Question: How are the chains oriented in my thiol layer on copper?

I want to use a dodecanethiol monolayer to block copper before an area-selective deposition, and I'd like to know the chain tilt and twist. Here are methylene stretch areas from a grazing-incidence infrared spectrum, with the methyl bands already removed. The values are made for this exercise and rounded as data are. Areas are in milliabsorbance × cm⁻¹.

Symmetric CH₂ stretch, film: A_s = 9.6 ± 0.5
Antisymmetric CH₂ stretch, film: A_a = 11.3 ± 0.5
Symmetric stretch, isotropic reference: B_s = 120
Antisymmetric stretch, isotropic reference: B_a = 210

The reference areas are for randomly oriented chains at the film's chain density, on the same metal and with the same optics. That density has a relative standard uncertainty of 8 %, which scales both reference areas together. Their ratio is taken as known. The ± values are independent standard uncertainties and include rounding. What are the two angles, and how well do these data fix them?

Answer:

Two band ratios fix two angles, provided that all chains are all-trans and share one tilt and one twist.

1. Model and conventions

Let θ be the tilt of the chain axis from the surface normal z. Let ψ be the twist about the chain axis, with ψ = 0 when the carbon plane contains z. Both angles are taken between 0° and 90°.

Treat the copper as a perfect conductor and the layer as much thinner than the wavelength. The electric field in the layer is then along z, and a band area is proportional to the squared z component of its transition dipole. Film and reference are assigned the same dipole strengths and the same local field factor.

In the ideal all-trans chain, the symmetric dipole lies in the carbon plane, perpendicular to the chain axis. The antisymmetric dipole is perpendicular to the carbon plane. At ψ = 0 the first has z component sin θ (up to sign) and the second has none. Turning the chain by ψ about its own axis gives

symmetric: |u_z| = sin θ cos ψ
antisymmetric: |u_z| = sin θ sin ψ

Successive methylenes reverse the symmetric dipole, which leaves its square unchanged.

For random orientation the mean of u_z² is 1/3. Dividing each film area by its reference area therefore gives

R_s = A_s/B_s = 3 sin²θ cos²ψ
R_a = A_a/B_a = 3 sin²θ sin²ψ

The sum and the quotient separate the angles:

sin²θ = (R_s + R_a)/3
tan²ψ = R_a/R_s

2. The angles

The data give R_s = 0.0800 and R_a = 0.0538. Hence

θ = 12.2°
ψ = 39.4°

The squares hide the sense of rotation: −ψ and 180° − ψ give the same two areas as ψ.

3. How the errors carry through

Work to first order. Differentiating the logarithms of the two results gives

dθ = (tan θ / 2) (cos²ψ dR_s/R_s + sin²ψ dR_a/R_a)
dψ = (sin 2ψ / 4) (dR_a/R_a − dR_s/R_s)

The weights in the first line come from R_s/(R_s + R_a) = cos²ψ and R_a/(R_s + R_a) = sin²ψ.

Write e_s and e_a for the relative uncertainties of the film areas, and e_n for that of the chain density. A relative density error η changes both dR/R by −η. It enters dθ with total weight cos²ψ + sin²ψ = 1, and it cancels in dψ. With independent errors,

σ_θ = (tan θ / 2) √(e_s² cos⁴ψ + e_a² sin⁴ψ + e_n²)
σ_ψ = (sin 2ψ / 4) √(e_s² + e_a²)

These formulas give radians. Converted to degrees, the results are

θ = 12.2° ± 0.5°
ψ = 39.4° ± 1.0°

Under the root for σ_θ, the density term exceeds the two area terms together. A perfectly known chain density would therefore sharpen the tilt more than perfect film areas would, and it would leave the twist uncertainty unchanged.

4. What if the chains are not quite all-trans?

Suppose a fraction f of the methylenes is randomly oriented, with unchanged dipole strengths, while the rest keep θ and ψ. Each ratio becomes (1 − f) times its all-trans value, plus f. Solving again,

sin²θ = (R_s + R_a − 2f) / [3(1 − f)]
tan²ψ = (R_a − f)/(R_s − f)

For an assumed f of 1 %, the same data give θ = 11.3° and ψ = 38.3°. The tilt moves by more than its σ_θ above. The quoted uncertainties are thus conditional on the all-trans premise, and two areas cannot determine f along with both angles: they supply two equations for three unknowns.

Both angles fall ever more steeply as the assumed f grows. The curves show the θ and ψ obtained from the two equations above, with the band ratios held at R_s = 0.0800 and R_a = 0.0538.

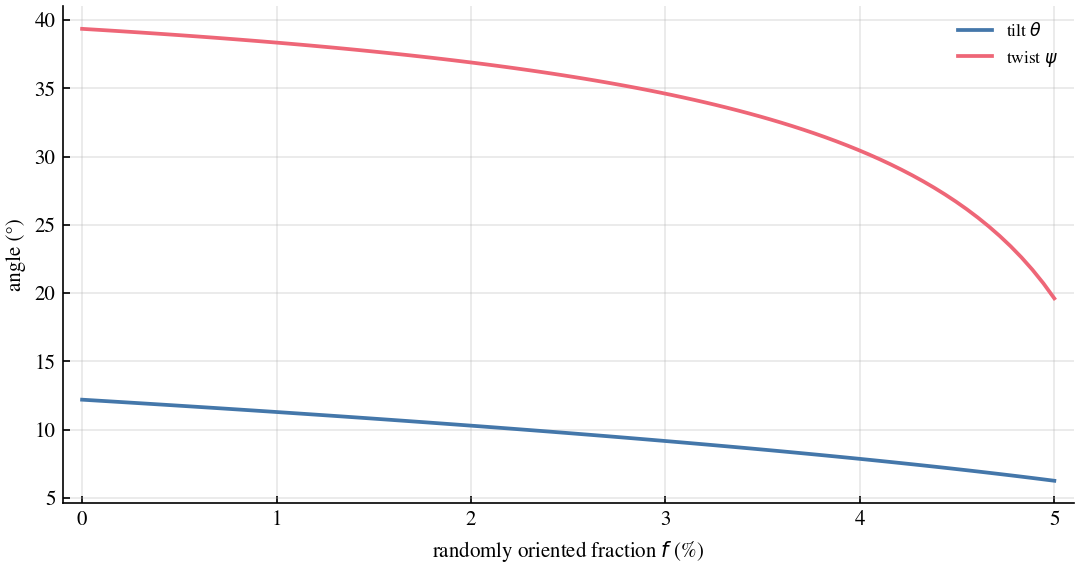

